# Density difference map of the LCAO one-electron bond

## Setting and conventions

Atomic units: lengths in bohr, orbital exponents in bohr$^{-1}$, densities in bohr$^{-3}$. Densities count electrons, so a positive difference is a gain of electrons.

- Two nuclei of equal charge $Z$ are fixed on the $z$ axis, A at $z=-R/2$ and B at $z=+R/2$, with $R>0$.
- One electron, at distances $r_a$ and $r_b$ from the nuclei and $r_\perp$ from the axis. Its Hamiltonian is $\hat H=-\tfrac12\nabla^2-Z/r_a-Z/r_b$.
- Basis for the linear combination of atomic orbitals (LCAO): two normalised 1s functions with a common exponent $\zeta>0$,

$$a=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_a},\qquad b=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_b}.$$

- Inversion $\hat I$ through the midpoint exchanges $a$ and $b$ and commutes with $\hat H$.
- Overlap: $S=\int ab\,d^3r$. Both functions are positive, so $S>0$. They are not proportional, so $S<1$ by the Cauchy–Schwarz inequality.
- Upper signs refer to the even state $\sigma_g$, called bonding. Lower signs refer to the odd state $\sigma_u$, called antibonding. Their densities are $\rho_\pm$.
- Promolecule: the equal-weight average of the arrangements "electron in $a$, B bare" and "electron in $b$, A bare". Its density is $\rho_0=\tfrac12(a^2+b^2)$.
- Abbreviations: $w=\zeta R$, $\;\xi=(r_a+r_b)/R$, $\;\eta=(r_a-r_b)/R$.

## Result to be derived

The difference map is

$$\Delta\rho_\pm\equiv\rho_\pm-\rho_0=\pm\,\frac{ab-\tfrac12S\,(a^2+b^2)}{1\pm S}.\tag{1}$$

It integrates to zero:

$$\int\Delta\rho_\pm\,d^3r=0.\tag{2}$$

For both states its zero contour is the pair of hyperboloid sheets $\eta=\pm\eta_0$, with

$$\cosh(\zeta R\,\eta_0)=\frac1S,\qquad S=e^{-w}\left(1+w+\frac{w^2}{3}\right).\tag{3}$$

At the midpoint, where $a^2=b^2=(\zeta^3/\pi)\,e^{-w}$,

$$\Delta\rho_+=a^2\,\frac{1-S}{1+S},\qquad \Delta\rho_-=-a^2.\tag{4}$$

## Route 1: wave function and spheroidal coordinates

Method: solve the secular equations, square the orbital, integrate in real space.

### Step 1a: Coefficients

Put $\psi=c_aa+c_bb$ and make the energy stationary (Rayleigh–Ritz). Inversion symmetry gives $H_{aa}=H_{bb}$. Real functions give $H_{ab}=H_{ba}$. The secular equations are

$$(H_{aa}-E)\,c_a+(H_{ab}-ES)\,c_b=0,$$

$$(H_{ab}-ES)\,c_a+(H_{aa}-E)\,c_b=0.$$

Their sum and difference are

$$\bigl[H_{aa}\pm H_{ab}-E\,(1\pm S)\bigr]\,(c_a\pm c_b)=0.$$

The square brackets vanish at $E_\pm=(H_{aa}\pm H_{ab})/(1\pm S)$. Take $E_+\neq E_-$. At $E=E_\pm$ the other square bracket is then nonzero, which forces $c_b=\pm c_a$.

Since $\int(a\pm b)^2\,d^3r=2(1\pm S)$, the normalised orbitals are

$$\psi_\pm=\frac{a\pm b}{\sqrt{2(1\pm S)}}.$$

### Step 1b: Square and subtract

Bring $\psi_\pm^2$ and $\rho_0$ over one denominator:

$$\Delta\rho_\pm=\frac{a^2+b^2\pm2ab-(1\pm S)(a^2+b^2)}{2(1\pm S)}=\pm\,\frac{2ab-S\,(a^2+b^2)}{2(1\pm S)}.$$

This is (1). The term in $ab$ is the interference of the two amplitudes. The term in $S$ comes from the normalisation and rescales the atomic densities.

### Step 1c: Change of coordinates

Use $\xi\ge1$, $-1\le\eta\le1$ and the azimuth $\varphi$ as prolate spheroidal coordinates:

$$r_a=\tfrac R2(\xi+\eta),\qquad r_b=\tfrac R2(\xi-\eta),$$

$$z=\tfrac R2\,\xi\eta,\qquad r_\perp^2=\tfrac{R^2}{4}(\xi^2-1)(1-\eta^2),$$

$$d^3r=\tfrac{R^3}{8}\,(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi.$$

The segment between the nuclei is $\xi=1$. The nuclei are its ends, $\eta=\mp1$ for A and B. The midplane is $\eta=0$.

The orbital products are

$$ab=\frac{\zeta^3}{\pi}e^{-w\xi},\qquad a^2=ab\;e^{-w\eta},\qquad b^2=ab\;e^{w\eta}.$$

Hence $\rho_0=ab\cosh w\eta$, and the map factorises:

$$\Delta\rho_\pm=\pm\,\frac{\zeta^3}{\pi}\,e^{-w\xi}\;\frac{1-S\cosh w\eta}{1\pm S}.\tag{5}$$

### Step 1d: Overlap and total integral

Integrate $ab$ over $\varphi$ and $\xi$ at fixed $\eta$. The integrals needed are

$$\int_1^\infty e^{-w\xi}\,d\xi=\frac{e^{-w}}{w},\qquad\int_1^\infty\xi^2e^{-w\xi}\,d\xi=\frac{e^{-w}}{w^3}\,(w^2+2w+2).$$

They leave a weight that is positive on $-1\le\eta\le1$:

$$g(\eta)=\frac{w^3}{4}\int_1^\infty(\xi^2-\eta^2)\,e^{-w\xi}\,d\xi=\frac{e^{-w}}{4}\bigl[w^2(1-\eta^2)+2w+2\bigr].$$

Its integral is the overlap:

$$S=\int_{-1}^1g\,d\eta=\frac{e^{-w}}{4}\left(\frac{4w^2}{3}+4w+4\right)=e^{-w}\left(1+w+\frac{w^2}{3}\right).$$

For the second term of (5), use

$$\int_{-1}^1\cosh w\eta\,d\eta=\frac{2\sinh w}{w},\qquad\int_{-1}^1(1-\eta^2)\cosh w\eta\,d\eta=\frac{4\,(w\cosh w-\sinh w)}{w^3}.$$

The terms in $(\sinh w)/w$ cancel:

$$\int_{-1}^1g\cosh w\eta\,d\eta=e^{-w}(\cosh w+\sinh w)=1.$$

Therefore

$$\int\Delta\rho_\pm\,d^3r=\pm\frac{1}{1\pm S}\int_{-1}^1g\,(1-S\cosh w\eta)\,d\eta=\pm\frac{S-S}{1\pm S}=0.$$

This is (2).

### Step 1e: Zero contour

The factor $e^{-w\xi}$ in (5) has no zero. The map therefore vanishes where $\cosh w\eta=1/S$, whatever $\xi$ is. This is (3).

The root lies in the allowed range. By step 1d,

$$\frac1S=\frac{\int_{-1}^1g\cosh w\eta\,d\eta}{\int_{-1}^1g\,d\eta}$$

is a mean of $\cosh w\eta$ with positive weight. So $1<1/S<\cosh w$, and

$$0<\eta_0=\frac1w\operatorname{arccosh}\frac1S<1.$$

Eliminate $\xi$ between $z$ and $r_\perp$ at $\eta=\pm\eta_0$:

$$\frac{z^2}{\eta_0^2}-\frac{r_\perp^2}{1-\eta_0^2}=\frac{R^2}{4}.$$

This is a hyperboloid of two sheets with foci at the nuclei. Its vertices are at $z=\pm\eta_0R/2$. Its asymptotic cone has half-angle $\theta_0=\arccos\eta_0$ about the axis.

Signs from (5):

- $|\eta|<\eta_0$, between the sheets: $\sigma_g$ gains and $\sigma_u$ loses.
- $|\eta|>\eta_0$, the two regions that contain the nuclei: $\sigma_g$ loses and $\sigma_u$ gains.

### Step 1f: Midpoint and displaced charge

Set $\xi=1$ and $\eta=0$ in (5):

$$\Delta\rho_\pm=\pm\,a^2\,\frac{1-S}{1\pm S}.$$

The upper sign gives $a^2(1-S)/(1+S)$. The lower sign gives $-a^2$. This is (4).

Define the displaced charge $q_\pm$ as the integral of $\Delta\rho_\pm$ over the region of gain. By (2) it equals the number of electrons lost elsewhere. For either state it can thus be computed between the sheets:

$$q_\pm=\frac{1}{1\pm S}\int_{-\eta_0}^{\eta_0}g(\eta)\,(1-S\cosh w\eta)\,d\eta.\tag{6}$$

## Route 2: spectral resolution of the promolecule

Method: treat the promolecule as a density operator and extract the molecular states as its spectral projectors. Obtain the overlap in momentum space.

### Step 2a: Operators

For real functions $f_1$ and $f_2$, the operator $|f_1\rangle\langle f_2|$ has the diagonal $f_1(\mathbf r)f_2(\mathbf r)$ in the position representation. Its trace is the integral of that diagonal. Define

$$\hat\gamma_0=\tfrac12\bigl(|a\rangle\langle a|+|b\rangle\langle b|\bigr),\qquad\hat X=|a\rangle\langle b|+|b\rangle\langle a|.$$

Their diagonals are $\rho_0$ and $2ab$. Their traces are $1$ and $2S$.

Multiply out, with $\langle a|a\rangle=\langle b|b\rangle=1$ and $\langle a|b\rangle=S$:

$$\hat\gamma_0^{\,2}=\tfrac12\hat\gamma_0+\tfrac14S\,\hat X.\tag{7}$$

Inversion exchanges the kets $|a\rangle$ and $|b\rangle$, so

$$\hat I\,\hat\gamma_0=\tfrac12\hat X,\qquad\hat I\,\hat X=2\hat\gamma_0.\tag{8}$$

### Step 2b: Eigenvalues

The operator $\hat\gamma_0$ is Hermitian. Its range is the two-dimensional span of $a$ and $b$, so it has two nonzero eigenvalues $n_+\ge n_-$. The traces of $\hat\gamma_0$ and of (7) give

$$n_++n_-=1,\qquad n_+^2+n_-^2=\tfrac12(1+S^2).$$

Then $(n_+-n_-)^2=2(n_+^2+n_-^2)-1=S^2$, and

$$n_\pm=\tfrac12(1\pm S).$$

They are distinct because $S>0$. By the spectral theorem there are two mutually orthogonal rank-one projectors $\hat P_\pm$ with

$$\hat\gamma_0=n_+\hat P_++n_-\hat P_-,\qquad\hat\gamma_0^{\,2}=n_+^2\hat P_++n_-^2\hat P_-.\tag{9}$$

### Step 2c: Projectors and their parity

Eliminate one projector from (9):

$$\hat\gamma_0^{\,2}-n_\mp\hat\gamma_0=n_\pm(n_\pm-n_\mp)\,\hat P_\pm=\pm\tfrac12S\,(1\pm S)\,\hat P_\pm.$$

Evaluate the same combination with (7):

$$\hat\gamma_0^{\,2}-n_\mp\hat\gamma_0=\pm\tfrac12S\,\bigl(\hat\gamma_0\pm\tfrac12\hat X\bigr).$$

Equate the two and divide by $S$:

$$\hat P_\pm=\frac{\hat\gamma_0\pm\tfrac12\hat X}{1\pm S}.$$

By (8), $\hat I\hat P_\pm=\pm\hat P_\pm$. So $\hat P_+$ projects on an even function and $\hat P_-$ on an odd one. The span is two-dimensional, so these are its even and its odd state. Thus $\hat P_\pm$ are the density operators of $\sigma_g$ and $\sigma_u$, with diagonals $\rho_\pm$.

### Step 2d: Difference operator

Subtract the promolecule:

$$\Delta\hat\gamma_\pm=\hat P_\pm-\hat\gamma_0=\pm\,\frac{\tfrac12\hat X-S\,\hat\gamma_0}{1\pm S}.$$

The diagonal of this operator is (1).

Subtract again, now with (9) and $1-n_\pm=n_\mp$:

$$\Delta\hat\gamma_\pm=n_\mp\,(\hat P_\pm-\hat P_\mp),\qquad\Delta\rho_\pm=n_\mp\,(\rho_\pm-\rho_\mp).\tag{10}$$

Each projector has trace 1, so $\operatorname{tr}\Delta\hat\gamma_\pm=0$. This is (2).

Further consequences of (9) and (10):

- The promolecule is a mixture of $\sigma_g$ with weight $n_+$ and $\sigma_u$ with weight $n_-$. Forming the bonding state transfers the occupation $n_-$ from $\sigma_u$ to $\sigma_g$.
- The two maps are proportional: $\Delta\rho_-=-\dfrac{1+S}{1-S}\,\Delta\rho_+$. They share one zero contour, on which $\rho_+=\rho_-$.
- Since $\rho_\mp\ge0$, the integral of $\rho_\pm-\rho_\mp$ over any region is at most 1. Hence the displaced charge obeys $q_\pm\le n_\mp$.

### Step 2e: Midpoint

A continuous odd function vanishes at the centre of inversion, so $\rho_-=0$ there. At that point $\rho_0=a^2$, and the diagonal of (9) gives $\rho_+=a^2/n_+$. Insert into (10):

$$\Delta\rho_+=\frac{n_-}{n_+}\,a^2=a^2\,\frac{1-S}{1+S},\qquad\Delta\rho_-=-n_+\rho_+=-a^2.$$

This is (4).

### Step 2f: Zero contour

The diagonal of $\tfrac12\hat X-S\hat\gamma_0$ is a quadratic form in the values $a$ and $b$. For $0<S<1$ it splits into real linear factors:

$$ab-\tfrac12S\,(a^2+b^2)=-\tfrac12S\,(a-tb)\left(a-\frac bt\right),$$

$$t+\frac1t=\frac2S,\qquad t=\frac{1+\sqrt{1-S^2}}{S}>1.$$

The map vanishes where the amplitude ratio $a/b$ equals $t$ or $1/t$. For the 1s pair, $a/b=e^{-\zeta(r_a-r_b)}$, so the condition is

$$|r_a-r_b|=\frac{\ln t}{\zeta}.$$

A constant difference of distances from two points defines a hyperboloid of two sheets with those points as foci. With $r_a-r_b=R\eta$ the condition reads $w\eta_0=\ln t$, and

$$\cosh w\eta_0=\tfrac12\left(t+\frac1t\right)=\frac1S.$$

The sheets exist. The map is continuous, is nonzero at the midpoint and has zero integral, so it takes both signs. Some point therefore has $\zeta|r_a-r_b|>\ln t$. The triangle inequality $|r_a-r_b|\le R$ then gives $\ln t<w$, that is, $\eta_0<1$.

### Step 2g: Overlap in momentum space

With the transform kernel $(2\pi)^{-3/2}e^{-i\mathbf p\cdot\mathbf r}$, a 1s function centred at the origin becomes

$$\phi(p)=\frac{4\pi}{(2\pi)^{3/2}\,p}\sqrt{\frac{\zeta^3}{\pi}}\int_0^\infty r\,e^{-\zeta r}\sin pr\,dr=\frac{2\sqrt2}{\pi}\,\frac{\zeta^{5/2}}{(p^2+\zeta^2)^2}.$$

The function $b$ is $a$ translated by the vector $\mathbf R$ from A to B. This multiplies its transform by $e^{-i\mathbf p\cdot\mathbf R}$. Apply Parseval's theorem, integrate over angles and put $p=\zeta k$:

$$S=\int\phi^2\,e^{-i\mathbf p\cdot\mathbf R}\,d^3p=\frac{32}{\pi w}\int_0^\infty\frac{k\sin kw}{(1+k^2)^4}\,dk=\frac{16}{\pi w}\operatorname{Im}\int_{-\infty}^{\infty}\frac{k\,e^{ikw}}{(1+k^2)^4}\,dk.$$

For $w>0$, Jordan's lemma allows the contour to be closed in the upper half-plane. It encloses a fourth-order pole at $k=i$. Substitute $k=i(1-v)$:

$$\frac{k\,e^{ikw}}{(1+k^2)^4}\,dk=\frac{e^{-w}}{16}\,\frac{e^{wv}\,(1-v)}{v^4\,(1-v/2)^4}\,dv.$$

Since $(1-v)(1-v/2)^{-4}=1+v+\tfrac12v^2+O(v^4)$, the residue is

$$\operatorname{Res}=\frac{e^{-w}}{16}\left(\frac{w^3}{6}+\frac{w^2}{2}+\frac w2\right).$$

The contour integral is $2\pi i\operatorname{Res}$, so

$$S=\frac{32}{w}\operatorname{Res}=e^{-w}\left(1+w+\frac{w^2}{3}\right).$$

Together with step 2f this is (3).

## Application: contracted $\sigma_g$ orbital of H$_2^+$

Take $Z=1$, with the assumed model parameters $R$ = 2.0 bohr and $\zeta$ = 1.24 bohr$^{-1}$. The numbers below belong to this model.

### Promolecule with the same exponent

- $w$ = 2.48 and $S$ = 0.463, so $n_+$ = 0.732 and $n_-$ = 0.268.
- Zero contour: $\eta_0$ = 0.566, vertices at 0.566 bohr from the midpoint, cone half-angle 55.5°.
- Midpoint: $\Delta\rho_+$ = 0.0186 bohr$^{-3}$ and $\Delta\rho_-$ = −0.0508 bohr$^{-3}$.
- Displaced charge from (6): $q_+$ = 0.0759 and $q_-$ = 0.207 electrons.

Since $\eta_0<1$, the bonding map is negative at the nuclei, for any common exponent.

The two maps change sign at the same point of the axis, the vertex $z$ = 0.566 bohr: $\sigma_g$ gains density on the midpoint side and loses it near the nucleus, while $\sigma_u$ does the reverse, with a magnitude larger by the factor $(1+S)/(1-S)$ = 2.73. The curves show $\Delta\rho_\pm$ for $R$ = 2.0 bohr and $\zeta$ = 1.24 bohr$^{-1}$, from the midpoint at the left edge to nucleus B at the right edge. The other half of the bond is the mirror image.

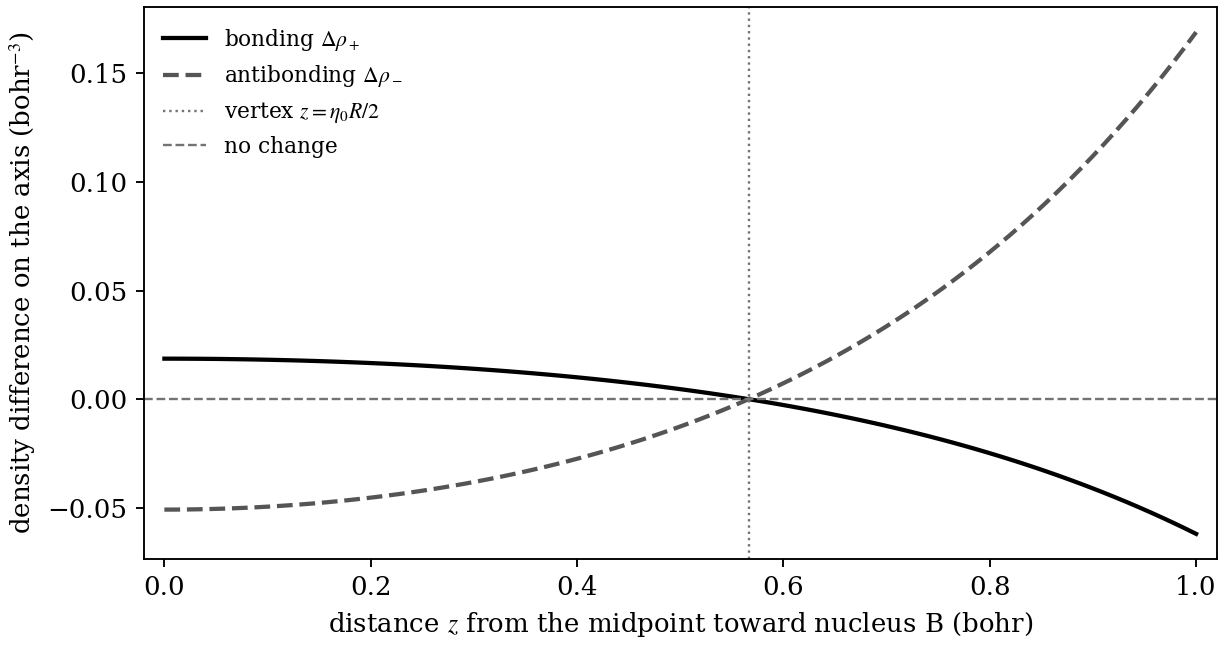

### Promolecule of free atoms

The ground state of a free one-electron atom is the 1s function with exponent $\zeta_0=Z$, here 1. With $w_0=\zeta_0R$, the promolecule built from it is

$$\rho_{\rm free}=\frac{\zeta_0^3}{2\pi}\left(e^{-2\zeta_0r_a}+e^{-2\zeta_0r_b}\right)=\frac{\zeta_0^3}{\pi}\,e^{-w_0\xi}\cosh w_0\eta.$$

Add and subtract $\rho_0$, which has the molecular exponent $\zeta$:

$$\Delta\rho_{\rm tot}\equiv\rho_+-\rho_{\rm free}=\Delta\rho_++C,\qquad C=\rho_0-\rho_{\rm free}=\tfrac12\bigl[f(r_a)+f(r_b)\bigr],$$

$$f(r)=\frac1\pi\left(\zeta^3e^{-2\zeta r}-\zeta_0^3e^{-2\zeta_0r}\right).$$

Here $\Delta\rho_+$ is the interference map (1), and $C$ is the contraction of the atoms. The function $f$ is a difference of two normalised densities. So $C$ and $\Delta\rho_{\rm tot}$ also integrate to zero.

For $\zeta>\zeta_0$, $f$ is positive inside and negative outside the radius

$$r_c=\frac{3\ln(\zeta/\zeta_0)}{2(\zeta-\zeta_0)},$$

which is 1.34 bohr. Contraction moves density from outside this sphere to inside it.

Values on the axis, in bohr$^{-3}$:

| Point | Interference $\Delta\rho_+$ | Contraction $C$ | Total $\Delta\rho_{\rm tot}$ |
|---|---|---|---|
| $z=0$, midpoint | 0.01865 | 0.00774 | 0.02639 |
| $z=R/2$, nucleus | -0.06199 | 0.14351 | 0.08152 |
| $z=R$ | -0.00519 | 0.00366 | -0.00153 |
| $z=3R/2$ | -0.00043 | -0.00083 | -0.00126 |

At the midpoint both terms are positive, and interference is the larger. At $z=3R/2$ both are negative.

At a nucleus the terms have opposite signs, and contraction outweighs interference. The total there is

$$\Delta\rho_{\rm tot}=\frac{\zeta^3\,(1+e^{-w})^2}{2\pi\,(1+S)}-\frac{\zeta_0^3\,(1+e^{-2w_0})}{2\pi}.$$

The molecular density at the nucleus is 0.797 times $\rho_0$, but 1.50 times $\rho_{\rm free}$. At fixed $R$ the total at the nucleus is negative for $\zeta=\zeta_0$ and passes through zero at $\zeta$ = 1.08 bohr$^{-1}$.

### Zero contour of the total map

By step 1c, $\rho_+=(\zeta^3/\pi)\,e^{-w\xi}\,(1+\cosh w\eta)/(1+S)$. Divide by $\rho_{\rm free}$:

$$\frac{\rho_+}{\rho_{\rm free}}=e^{(w-w_0)\,[\xi_0(\eta)-\xi]},\qquad\xi_0(\eta)=\frac{1}{w-w_0}\ln\frac{\zeta^3\,(1+\cosh w\eta)}{\zeta_0^3\,(1+S)\cosh w_0\eta}.$$

For $w>w_0$, density is gained at $\xi<\xi_0(\eta)$ and lost at $\xi>\xi_0(\eta)$.

The function $\xi_0$ is bounded on $-1\le\eta\le1$. Its minimum is 1.80, which exceeds 1. The zero contour is therefore one closed surface around both nuclei and the segment between them. It cuts the axis 0.849 bohr beyond each nucleus and cuts the midplane in a circle of radius 1.73 bohr.

### General $Z$

Replace $\zeta\to Z\zeta$, $\zeta_0\to Z\zeta_0$, $R\to R/Z$ and $\mathbf r\to\mathbf r/Z$. Then $w$, $w_0$, $\xi$ and $\eta$ are unchanged, and each orbital is multiplied by $Z^{3/2}$. Every map keeps its shape, with lengths divided by $Z$ and densities multiplied by $Z^3$. The quantities $S$, $\eta_0$, $\xi_0(\eta)$ and $q_\pm$ are unchanged.

## What each route assumes

**Both routes**

- Fixed nuclei of equal charge, and one electron in a pure state within the span of $a$ and $b$.
- Real, normalised, linearly independent basis functions that inversion exchanges.
- A promolecule made of the same $a$ and $b$, with equal weights. With $\zeta_0\neq\zeta$ the term $C$ is added: the integral stays zero, while (1), (3) and (4) describe the part $\Delta\rho_+$ of the total.
- The 1s form with a common exponent for (3). It makes $a/b$ a function of $r_a-r_b$, which gives the hyperboloid, and it fixes $S(w)$.

**Route 1**

- The Rayleigh–Ritz principle for an inversion-symmetric Hamiltonian. The values of $H_{aa}$ and $H_{ab}$ do not enter the map.
- $E_+\neq E_-$, so that the secular equations fix the coefficients. Definite parity is then a result.
- $S\neq\pm1$ for the normalisation. Steps 1a and 1b do not divide by $S$ and do not use the radial form of the orbitals.
- The 1s form from step 1c onward. This route proves (2) and $0<\eta_0<1$ by explicit integration, and the same integrals give the displaced charge (6).

**Route 2**

- Definite parity as a premise, with no use of the Hamiltonian. Because $\hat H$ commutes with $\hat I$, it has no matrix element between the even and the odd state, so these are the stationary states of Route 1.
- $S\neq0$, so that $n_+\neq n_-$ and the promolecule determines its two projectors. The real factorisation in step 2f uses $0<S<1$.
- No particular radial form for (1), (2), (4), the proportionality of the two maps or the bound $q_\pm\le n_\mp$. These hold for any continuous, real, normalised pair exchanged by inversion with $0<S<1$.
- The 1s form in two places: the amplitude ratio in step 2f and the transform in step 2g. The contour integral there uses $w>0$.